# Appendix. The self-consistent-charge Hamiltonian from Mulliken populations

## A.1 Functional and result

The nuclei are fixed. The valence orbitals are expanded in $M$ real, linearly independent functions, and function $\mu$ belongs to atom $A(\mu)$. The overlap matrix $S$ is therefore symmetric and positive definite. Orbital $i$ has a real coefficient vector $c_i$ and holds $f_i$ electrons, with $0\le f_i\le2$ and $\sum_i f_i=N_e$. Both spins share the same orbitals, which are orthonormal:

$$c_i^{T}Sc_j=\delta_{ij}. \tag{1}$$

The Mulliken population of atom $A$ and its excess over a fixed reference population $q_A^0$ are

$$q_A=\sum_i f_i\sum_{\mu\in A}\sum_\nu c_{\mu i}S_{\mu\nu}c_{\nu i},\qquad \Delta q_A=q_A-q_A^0. \tag{2}$$

Populations count electrons, so positive $\Delta q_A$ means a gain of electrons. By (1), $\sum_Aq_A=N_e$. The energy to be minimised is

$$E=\sum_i f_i\,c_i^{T}H^0c_i+\frac12\sum_{A,B}\gamma_{AB}\,\Delta q_A\Delta q_B+E_{\rm rep}. \tag{3}$$

The real symmetric matrices $H^0$ and $\gamma$ and the repulsive energy $E_{\rm rep}$ are fixed by the geometry and do not depend on the orbitals.

We show that the minimising orbitals can be chosen to satisfy

$$Hc_i=\varepsilon_iSc_i,\qquad H_{\mu\nu}=H^0_{\mu\nu}+\tfrac12S_{\mu\nu}\left(V_{A(\mu)}+V_{A(\nu)}\right), \tag{4}$$

$$V_A=\sum_C\gamma_{AC}\,\Delta q_C, \tag{5}$$

and that their energy is

$$E=\sum_if_i\varepsilon_i-\frac12\sum_{A,B}\gamma_{AB}\,\Delta q_A\Delta q_B-\sum_AV_Aq_A^0+E_{\rm rep}. \tag{6}$$

Here $V_A$ is the potential energy of an electron on atom $A$ due to the excess populations. Since $V_A$ depends on the orbitals through (2), equations (2), (4) and (5) must hold together.

## A.2 First route: Lagrange multipliers for the orbitals

Hold the occupations fixed and vary the orbitals with $f_i>0$. The constraints (1) are symmetric in $i$ and $j$, so they require a symmetric matrix of multipliers $\Lambda$:

$$L=E-\sum_{i,j}\Lambda_{ij}\left(c_i^{T}Sc_j-\delta_{ij}\right).$$

The vectors $Sc_i$ are linearly independent. The gradients of the distinct constraints are then independent too, and $L$ is stationary at a constrained minimum.

**Gradient of the energy.** A coefficient $c_{\mu i}$ enters $q_C$ in two ways: as the first factor in (2) if $\mu$ lies on $C$, and as the second factor, multiplied by the coefficients on $C$. With $S$ symmetric, the two contributions give

$$\frac{\partial q_C}{\partial c_{\mu i}}=f_i\sum_\nu\left(\delta_{C,A(\mu)}+\delta_{C,A(\nu)}\right)S_{\mu\nu}c_{\nu i}. \tag{7}$$

Because $\gamma$ is symmetric, the derivative of the quadratic term of (3) with respect to $q_C$ is $V_C$ as defined in (5). The chain rule yields

$$\frac{\partial E}{\partial c_{\mu i}}=2f_i\sum_\nu H^0_{\mu\nu}c_{\nu i}+f_i\sum_\nu\left(V_{A(\mu)}+V_{A(\nu)}\right)S_{\mu\nu}c_{\nu i}=2f_i\,(Hc_i)_\mu .$$

Taking out the common factor $2f_i$ produces the matrix $H$ of (4), including its factor $\tfrac12$. The constraint term has the derivative $2\sum_j\Lambda_{ij}(Sc_j)_\mu$, so stationarity requires

$$f_i\,Hc_i=\sum_j\Lambda_{ij}\,Sc_j. \tag{8}$$

**Diagonal form.** Multiplying (8) from the left by $c_j^{T}$ gives $\Lambda_{ij}=f_i\,c_j^{T}Hc_i$. Both $\Lambda$ and $H$ are symmetric, hence

$$(f_i-f_j)\,c_j^{T}Hc_i=0.$$

Thus $\Lambda$ has no elements between orbitals of different occupation. Within a group of equal occupation, an orthogonal transformation of the orbitals leaves (1), (2) and (3) unchanged, and with them $H$. Choose it to diagonalise that block of $\Lambda$. Equation (8) becomes $Hc_i=\varepsilon_iSc_i$ with $\varepsilon_i=\Lambda_{ii}/f_i$, which is (4).

**Energy.** Equations (1) and (4) give $\varepsilon_i=c_i^{T}Hc_i$. In the sum over orbitals, the terms containing $V_{A(\mu)}$ and $V_{A(\nu)}$ are equal, as exchanging $\mu$ and $\nu$ shows. Each contributes $\tfrac12\sum_AV_Aq_A$, so

$$\sum_if_i\varepsilon_i=\sum_if_i\,c_i^{T}H^0c_i+\sum_AV_Aq_A.$$

Inserting $q_A=\Delta q_A+q_A^0$ and (5),

$$\sum_if_i\,c_i^{T}H^0c_i=\sum_if_i\varepsilon_i-\sum_{A,B}\gamma_{AB}\,\Delta q_A\Delta q_B-\sum_AV_Aq_A^0.$$

Substitution into (3) gives (6). The level sum contains the charge interaction twice, together with the interaction of the reference populations with $V$. The two subtractions in (6) remove the second copy and the reference term.

## A.3 Second route: a lower bound maximised over potentials

This route bounds $E$ from below and then shows that the bound is attained. Take $\gamma$ positive definite and $N_e=2n$ with integer $n<M$. The occupations now vary together with the orbitals, through the density matrix $P=\sum_if_ic_ic_i^{T}$.

**Populations as traces.** Let $\Pi_A$ be the diagonal matrix with ones for the functions on atom $A$ and zeros elsewhere. Equation (2) reads $q_A=\mathrm{Tr}(\Pi_APS)$. Since $P$ is symmetric, transposition and cyclic permutation give

$$q_A=\mathrm{Tr}(PW_A),\qquad W_A=\tfrac12(\Pi_AS+S\Pi_A),\qquad\sum_AW_A=S. \tag{9}$$

**Completing the square.** Collect atomic quantities into column vectors. Let $u$ be an arbitrary vector of trial potentials, and put $r=u-\gamma\,\Delta q$. Expanding $r^{T}\gamma^{-1}r$ shows that

$$\tfrac12\Delta q^{T}\gamma\,\Delta q=u^{T}\Delta q-\tfrac12u^{T}\gamma^{-1}u+\tfrac12r^{T}\gamma^{-1}r.$$

By (9), the term $u^{T}\Delta q$ is linear in $P$ apart from a constant, and (3) becomes

$$E[P]=\mathrm{Tr}[PH(u)]-u^{T}q^0-\tfrac12u^{T}\gamma^{-1}u+E_{\rm rep}+\tfrac12r^{T}\gamma^{-1}r, \tag{10}$$

with $H(u)=H^0+\sum_Au_AW_A$. The elements of the added matrix are $\tfrac12S_{\mu\nu}(u_{A(\mu)}+u_{A(\nu)})$. Thus $H(u)$ has the form (4), with potentials that are still free.

**Bounding the trace.** The spectral theorem, applied to $S^{-1/2}H(u)S^{-1/2}$, supplies a complete set of vectors $b_k$, orthonormal in the sense of (1), with $H(u)b_k=\varepsilon_k(u)Sb_k$. Order the levels upwards. In this basis $P$ is represented by $p_{kl}=b_k^{T}SPSb_l$, a matrix with eigenvalues between 0 and 2 and trace $2n$, and $\mathrm{Tr}[PH(u)]=\sum_kp_{kk}\varepsilon_k$. For any $\zeta$ with $\varepsilon_n\le\zeta\le\varepsilon_{n+1}$,

$$\mathrm{Tr}[PH(u)]-2\sum_{k\le n}\varepsilon_k=\sum_{k\le n}(2-p_{kk})(\zeta-\varepsilon_k)+\sum_{k>n}p_{kk}(\varepsilon_k-\zeta)\ge0. \tag{11}$$

Equality holds for $P(u)=2\sum_{k\le n}b_kb_k^{T}$. If $\varepsilon_n<\varepsilon_{n+1}$, no other density matrix attains it. Indeed, equality then forces $p_{kk}=2$ for $k\le n$ and $p_{kk}=0$ for $k>n$. The off-diagonal elements vanish as well, because $p$ and $2I-p$ are positive semidefinite, and a zero on the diagonal of such a matrix makes its whole row zero.

The last term of (10) is non-negative. Hence, for every $P$ and every $u$,

$$E[P]\ge G(u)\equiv2\sum_{k\le n}\varepsilon_k(u)-u^{T}q^0-\tfrac12u^{T}\gamma^{-1}u+E_{\rm rep}. \tag{12}$$

**Maximising the bound.** By (11), the level sum is the minimum over $P$ of functions affine in $u$. It is therefore concave, and it grows at most linearly. The quadratic term makes $G$ strictly concave and sends it to $-\infty$ at large $|u|$, so $G$ has a unique maximiser $u^*$.

Assume a gap, $\varepsilon_n<\varepsilon_{n+1}$, at $u^*$. The level sum is then differentiable there, even if occupied levels are degenerate among themselves. The Hellmann–Feynman theorem, with $S$ independent of $u$, gives

$$\frac{\partial}{\partial u_A}\,2\sum_{k\le n}\varepsilon_k=2\sum_{k\le n}b_k^{T}W_Ab_k=q_A[P(u)].$$

The condition $\nabla G=0$ therefore reads

$$u^*=\gamma\,\Delta q[P(u^*)]. \tag{13}$$

This is (5) with $V=u^*$, and the eigenvalue problem of $H(u^*)$ is (4).

For $P=P(u^*)$, both the remainder (11) and the vector $r$ vanish, so $E[P(u^*)]=G(u^*)$. By (12), no density matrix has a lower energy, and by the equality condition of (11), no other has the same energy. Finally, (13) gives $u^{*T}\gamma^{-1}u^*=\Delta q^{T}\gamma\,\Delta q$, which turns $G(u^*)$ into (6).

Away from self-consistency, (10) and (12) bracket the minimum:

$$G(u)\le E_{\min}\le E[P(u)]=G(u)+\tfrac12r^{T}\gamma^{-1}r, \tag{14}$$

where $r$ is evaluated with the populations of $P(u)$.

## A.4 A uniform potential

Add the same constant $v$ to every $V_A$. In (4) this adds $vS$ to $H$, and

$$(H+vS)\,c_i=(\varepsilon_i+v)\,Sc_i.$$

All levels shift rigidly by $v$, while the eigenvectors, populations and level spacings stay the same. The combination $\sum_if_i\varepsilon_i-\sum_AV_Aq_A^0$ changes by $v\,(N_e-\sum_Aq_A^0)$. For a neutral molecule with neutral reference atoms, this change is zero.

## A.5 Both routes for a model of NH₃

All parameters in this section are assumed, and the results belong to the model. The basis consists of 2s and 2p functions on nitrogen and a 1s function on each hydrogen. With $q^0_{\rm N}=5$ and $q^0_{\rm H}=1$, eight electrons fill four of the seven orbitals.

The geometry has $C_{3v}$ symmetry, with an N–H distance of 1.0 Å and an H–N–H angle of 107°. The diagonal elements of $H^0$ are −18 eV for 2s, −7 eV for 2p and −6.5 eV for 1s. The 2s–1s overlap is 0.4. The 2p–1s overlap is 0.4 times the cosine of the angle between the p axis and the bond. Functions on one atom are orthonormal, and H–H overlaps are set to zero. For $\mu\ne\nu$ we take

$$H^0_{\mu\nu}=\tfrac12K\,S_{\mu\nu}\left(H^0_{\mu\mu}+H^0_{\nu\nu}\right),$$

with $K$ = 1.75. For atoms a distance $R_{AB}$ apart, the charge kernel in SI units is taken as

$$\gamma_{AB}=\left[\left(\frac{4\pi\epsilon_0R_{AB}}{e^2}\right)^2+\frac14\left(\frac1{U_A}+\frac1{U_B}\right)^2\right]^{-1/2},$$

so that $\gamma_{AA}=U_A$, with $U_{\rm N}$ = 12 eV and $U_{\rm H}$ = 11 eV. This gives $\gamma_{\rm NH}$ = 8.98 eV and, between different hydrogens, $\gamma_{\rm HH'}$ = 6.95 eV. The smallest eigenvalues of $S$ and $\gamma$ are 0.261 and 1.62 eV, so both matrices are positive definite.

**First route.** Seek a neutral, symmetric solution $\Delta q=x\,d$, where $d=(1,-\tfrac13,-\tfrac13,-\tfrac13)^{T}$ and nitrogen is listed first. Equation (5) gives

$$w\equiv V_{\rm N}-V_{\rm H}=\Gamma x,\qquad\Gamma=d^{T}\gamma d=U_{\rm N}-2\gamma_{\rm NH}+\tfrac13\left(U_{\rm H}+2\gamma_{\rm HH'}\right),$$

with $\Gamma$ = 2.35 eV. By Section A.4, the orbitals are those of $H^0+wW_{\rm N}$. With the lowest four filled, self-consistency reduces to the single equation $q_{\rm N}(w)-5=w/\Gamma$. Its root has $x$ = 0.419, compared with 0.900 for the orbitals of $H^0$. The potentials are $V_{\rm N}$ = 1.266 eV and $V_{\rm H}$ = 0.284 eV, and the levels in eV are:

| Level | Electrons | $H^0$ | Self-consistent $H$ |
|---|---|---|---|
| $1a_1$ | 2 | -18.38 | -17.25 |
| $1e$ | 4 | -8.35 | -7.57 |
| $2a_1$ | 2 | -7.15 | -5.92 |
| $2e$ | 0 | -2.51 | -1.74 |
| $3a_1$ | 0 | 14.96 | 15.42 |

In (6), the level sum is -76.620 eV, the quadratic term to be subtracted is 0.206 eV, and $\sum_AV_Aq_A^0$ is 7.184 eV. Thus $E-E_{\rm rep}$ = -84.009 eV. Direct evaluation of (3) gives -84.009 eV.

**Second route.** The function $G$ is unchanged when the hydrogens are permuted, so its unique maximiser has equal hydrogen potentials. Put $w=u_{\rm N}-u_{\rm H}=d^{T}u$. By Section A.4, a uniform shift of $u$ leaves the first two terms of $G$ unchanged. Maximising the quadratic term over that shift makes the components of $\gamma^{-1}u$ sum to zero, whence $u=(w/\Gamma)\,\gamma d$. What remains is

$$g(w)=G-E_{\rm rep}=2\sum_{k\le4}\varepsilon_k(w)-5w-\frac{w^2}{2\Gamma},$$

where $\varepsilon_k(w)$ are the levels of $H^0+wW_{\rm N}$. Maximising $g$ requires no populations and gives $w$ = 0.982 eV, or $w/\Gamma$ = 0.419, in agreement with the first route. The gap there is 4.18 eV, so the premise of (13) is met. The bounds (14), in eV, close at this point:

| $w$ | Lower bound $g(w)$ | Upper bound $E[P(u)]-E_{\rm rep}$ |
|---|---|---|
| 0 | -84.452 | -83.502 |
| 1/2 | -84.116 | -83.887 |
| 0.982 | -84.009 | -84.009 |
| 2 | -84.478 | -83.499 |

## A.6 What each route assumes

**Both routes** use fixed nuclei, a finite real basis with positive definite $S$, and the same orbitals for both spins. They take the energy to be (3), with symmetric $H^0$ and $\gamma$ that do not depend on the populations. The Mulliken partition enters the first route through (7) and the second through (9), and it is the source of the average $\tfrac12(V_A+V_B)$. The rigid shift follows from $\sum_AW_A=S$, which expresses that the partition assigns all electrons to atoms.

**The first route** assumes fixed occupations, which may be fractional. It needs neither a gap nor an inverse of $\gamma$, and $\gamma$ may be indefinite. Its conclusion is a necessary condition. A minimum exists, because $E$ is continuous on the compact set defined by (1). Its occupied orbitals can be chosen to satisfy (4)–(6), by an orthogonal transformation among orbitals of equal occupation. The same holds at every other stationary point, and the argument does not determine which levels are occupied.

**The second route** assumes a positive definite $\gamma$, an even electron number, and a gap above level $n$ at the maximiser of $G$. In return it proves that the minimum over orbitals and occupations has a unique density matrix, with the lowest $n$ levels doubly occupied. The gap is used for differentiability and uniqueness; the bounds (14) hold without it.

The two bounds touch at a single point in the NH₃ model, the self-consistent $w$ = 0.982 eV, where the maximum of the lower bound and the minimum of the upper bound both equal $E_{\min}-E_{\rm rep}$ = -84.009 eV. The figure shows them against the trial potential difference $w=u_{\rm N}-u_{\rm H}$, with $u=(w/\Gamma)\,\gamma d$ and the parameters of Section A.5 held fixed. On either side of that point they separate by $\tfrac12r^{T}\gamma^{-1}r$, with the minimum energy lying between them.

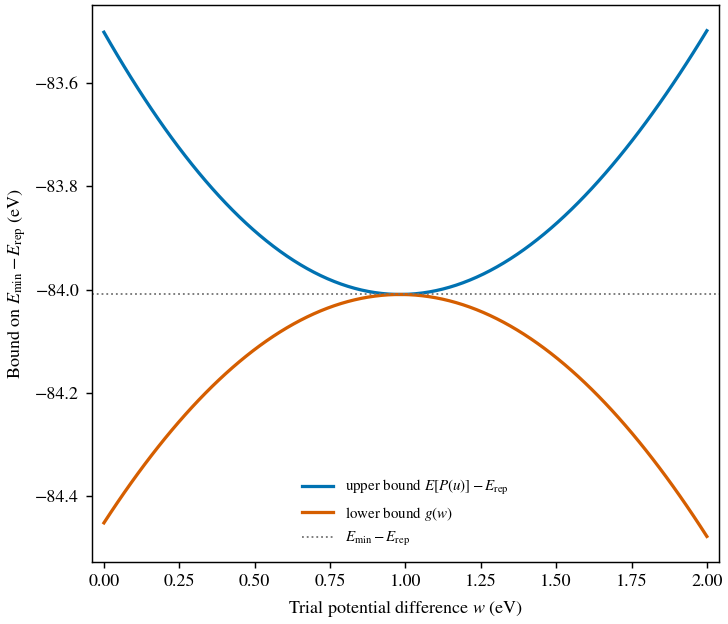

When $\gamma$ is positive definite, any solution from the first route that doubly occupies the lowest $n$ levels makes both (11) and $r$ vanish at $u=V$. Such a solution attains the bound (12) and is a global minimum of (3).